# Boxcar rate window in DLTS: emission time and height at the peak

Deep-level transient spectroscopy (DLTS) turns a capacitance transient into a peak on a temperature scan. Two numbers are read from that peak: its position gives the emission time of the trap at the peak temperature, and its height gives the amplitude of the transient. This page derives both, starting from an attempt that fails.

## Setting and conventions

The model device is an n-type AlGaN Schottky diode with one electron trap. A filling pulse loads the trap and ends at $t=0$. At fixed reverse bias the capacitance then recovers as

$$C(t)=C_\infty-A\,e^{-t/\tau},\qquad A>0,$$

where $\tau$ is the emission time, the inverse of the emission rate. The boxcar takes two instantaneous samples, at $t_1$ and $t_2=r\,t_1$ with $r>1$, and forms

$$S=C(t_2)-C(t_1)=A\left(e^{-t_1/\tau}-e^{-t_2/\tau}\right).$$

The amplitude $A$ is taken to be the same at every temperature of the scan. The emission time follows

$$\frac1\tau=B\,T^2 e^{-E/k_BT},$$

with a constant activation energy $E>0$ and a constant prefactor $B$. This form follows from detailed balance with a parabolic, non-degenerate conduction band, a degeneracy factor of one and a temperature-independent capture cross-section: the thermal velocity contributes $T^{1/2}$ and the effective density of states $T^{3/2}$. $B$ is then proportional to the capture cross-section.

The samples are taken at $t_1=$ 0.2 s and $t_2=$ 2 s, so $r=$ 10. The peak of the scan lies at 500 K. For the prefactor the model uses the assumed value $B=$ 10⁶ $\mathrm{s^{-1}\,K^{-2}}$. Every energy below therefore belongs to this model.

## Wrong attempt

**This attempt is wrong, and so are its results.**

The signal is a difference between two samples, so it can be written as an integral over the window:

$$S=A\int_{t_1}^{t_2}\frac{e^{-t/\tau}}{\tau}\,dt .$$

Let $t_m=(t_1+t_2)/2$ be the mean of the two sampling times. Replace the integrand by its value at the middle of the window:

$$S=A\,\frac{t_2-t_1}{\tau}\,e^{-t_m/\tau}.\qquad\text{(W)}$$

Differentiate with respect to $\tau$:

$$\frac{dS}{d\tau}=A\,(t_2-t_1)\,\frac{e^{-t_m/\tau}}{\tau^2}\left(\frac{t_m}{\tau}-1\right).$$

The derivative vanishes at $\tau=t_m$. The emission time at the peak would then be the mean of the sampling times, 1.10 s. Putting $\tau=t_m$ into (W) gives the height

$$S_W=\frac{2(r-1)}{(r+1)\,e}\,A,$$

which is 0.602 $A$ in this setting. The emission law then returns an activation energy

$$E_W=k_BT\ln\left(BT^2t_m\right),$$

or 1.135 eV.

## The symptom

Put the claimed emission time back into the definition of $S$, without any integral. At $\tau=t_m$ the two exponentials differ by 0.671, so the signal is 0.671 $A$. The attempt claimed 0.602 $A$ at the same point. The claimed height is not the value of the signal at the claimed peak.

A second trial tests the position. At $\tau=$ 0.8 s the definition gives 0.697 $A$, which is larger than the value at $t_m$. A point with a higher signal elsewhere cannot be the maximum, so $\tau=t_m$ is not the peak.

Both trials need nothing beyond the two exponentials and can be repeated for any proposed peak formula.

## The faulty line

The integral is sound. The fault is line (W), which treats the integrand as if its midpoint value were its average over the window. To see what was lost, take the factor $e^{-t_m/\tau}$ out of both exponentials:

$$S=A\,e^{-t_m/\tau}\left(e^{y}-e^{-y}\right),\qquad y=\frac{t_2-t_1}{2\tau}.$$

Since $e^{y}-e^{-y}=2\sinh y$ and $2y=(t_2-t_1)/\tau$, this is

$$S=A\,\frac{t_2-t_1}{\tau}\,e^{-t_m/\tau}\;\frac{\sinh y}{y}.$$

Line (W) lacks the last factor. At $\tau=t_m$ that factor equals 1.12, which is the ratio between the two heights found in the first trial.

A constant factor would spoil the height and leave the position alone. This one depends on $\tau$. Its derivative is

$$\frac{d}{dy}\,\frac{\sinh y}{y}=\frac{y\cosh y-\sinh y}{y^2}>0,$$

because $\tanh y<y$ for $y>0$. The factor thus grows with $y$, and $y$ falls as $\tau$ grows, so the factor falls as $\tau$ grows. At $\tau=t_m$ the expression in (W) is stationary while the missing factor is falling. Their product, the true signal, is therefore falling there too: it is larger at slightly shorter emission times.

## Mended derivation

**Position.** Keep both exponentials and differentiate. Since $\frac{d}{d\tau}e^{-t/\tau}=\frac{t}{\tau^2}e^{-t/\tau}$,

$$\frac{dS}{d\tau}=\frac{A}{\tau^2}\left(t_1e^{-t_1/\tau}-t_2e^{-t_2/\tau}\right)
=\frac{A\,t_1}{\tau^2}\,e^{-t_1/\tau}\left(1-r\,e^{-(t_2-t_1)/\tau}\right).$$

The factor in front of the last bracket is positive. The bracket falls steadily as $\tau$ grows, from $1$ in the limit $\tau\to0$ to $1-r<0$ in the limit $\tau\to\infty$. It crosses zero once, from positive to negative, so $S$ has a single maximum. The crossing is where $e^{(t_2-t_1)/\tau}=r$, which gives

$$\boxed{\tau_p=\frac{t_2-t_1}{\ln(t_2/t_1)}}$$

**From emission time to temperature.** The scan varies $T$, not $\tau$. By the emission law,

$$\tau=\frac{e^{E/k_BT}}{B\,T^2},$$

and both $e^{E/k_BT}$ and $1/T^2$ fall as $T$ rises. Each temperature thus belongs to one emission time. With $A$ independent of temperature, the maximum of $S$ over $T$ occurs where $\tau(T)=\tau_p$.

**Height.** At the peak, $t_1/\tau_p=\ln r/(r-1)$ and $t_2/\tau_p=r\ln r/(r-1)$. The two exponentials become

$$e^{-t_1/\tau_p}=r^{-1/(r-1)},\qquad e^{-t_2/\tau_p}=r^{-r/(r-1)}.$$

Because $-\frac{1}{r-1}=1-\frac{r}{r-1}$, the first is $r$ times the second. Subtracting gives

$$\boxed{S_p=A\,(r-1)\,r^{-r/(r-1)}}$$

The height depends on the ratio of the sampling times and not on $t_1$ separately.

How far does line (W) move the peak and lower the signal? The plot shows $S/A$ against the emission time for samples fixed at $t_1=$ 0.2 s and $t_2=$ 2 s, once from the two exponentials and once from (W). The true signal peaks at $\tau_p$, whereas (W) stays below it and peaks later, at $t_m$; the two curves draw together at long emission times.

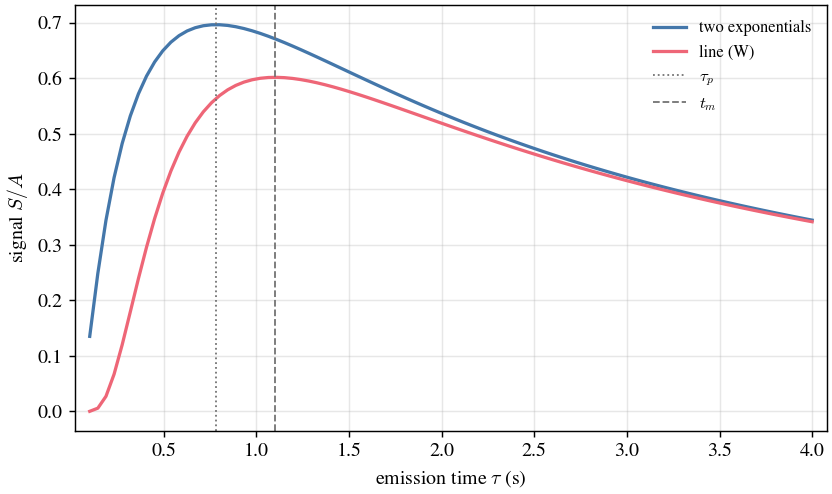

**Numbers.** In this setting $\tau_p=$ 0.782 s and $S_p=$ 0.697 $A$. The model's activation energy is $E=k_BT\ln(BT^2\tau_p)$, or 1.120 eV.

## Size of the error

**Emission time.** The mean exceeds the correct emission time by the factor

$$g(r)=\frac{t_m}{\tau_p}=\frac{(r+1)\ln r}{2(r-1)}.$$

Here $g=$ 1.41, so the emission time comes out 40.7 % too long.

To see how $g$ depends on the window, set $r=e^{2y}$. Then $g=y\coth y$, and

$$\frac{dg}{dy}=\frac{\sinh 2y-2y}{2\sinh^2y}>0 .$$

Since $g\to1$ as $r\to1$, the mean is too long for every $r>1$, and the error grows with $r$.

**Amplitude.** A measured peak height is divided by the height factor to obtain $A$. The wrong factor, 0.602, is smaller than the correct one, 0.697. The amplitude inferred from it is too large by a factor of 1.16.

**Energy from one peak.** With $B$ known, the energy error is

$$E_W-E=k_BT\ln g,$$

which is 14.7 meV at 500 K. The assumed $B$ cancels from this difference.

**Energy from two peaks.** When $B$ is unknown, a second window with another peak temperature supplies the missing equation. Dividing the emission laws at the two peaks gives

$$E=\frac{k_B\,\ln\!\left(\dfrac{\tau_1T_1^2}{\tau_2T_2^2}\right)}{\dfrac1{T_1}-\dfrac1{T_2}},$$

where $\tau_1$ and $\tau_2$ are the emission times at $T_1$ and $T_2$. Using the means instead multiplies $\tau_1$ by $g(r_1)$ and $\tau_2$ by $g(r_2)$, where $r_1$ and $r_2$ are the ratios of the two windows. Two cases follow.

- **Equal ratios.** The two factors cancel and $E$ is correct. The prefactor, found from $B=e^{E/k_BT}/(\tau T^2)$, is too small by the factor $g$. So is the capture cross-section derived from it.
- **Different ratios.** The factors do not cancel, and the energy is shifted by

$$\Delta E=\frac{k_B\ln\left[g(r_1)/g(r_2)\right]}{1/T_1-1/T_2}.$$

For the second case, add a window with samples at 0.02 s and 0.04 s, so that $r_2=$ 2. Its correct emission time at the peak is 0.0289 s, and the model places that peak at 566 K. Using the means for both windows yields 1.231 eV instead of 1.120 eV, an error of 111 meV. This is larger than the single-peak error because $\ln[g(r_1)/g(r_2)]$ is divided by a small difference of inverse temperatures.

## Procedure for a peak

1. Compute $\tau_p=(t_2-t_1)/\ln(t_2/t_1)$ for each window and assign it to that window's peak temperature.
2. Check that $t_1e^{-t_1/\tau_p}=t_2e^{-t_2/\tau_p}$. In the setting above both sides are 0.155 s. With the mean in place of $\tau_p$ they are 0.167 s and 0.325 s, which exposes the slip.
3. Divide the measured peak height by $(r-1)\,r^{-r/(r-1)}$ to obtain $A$.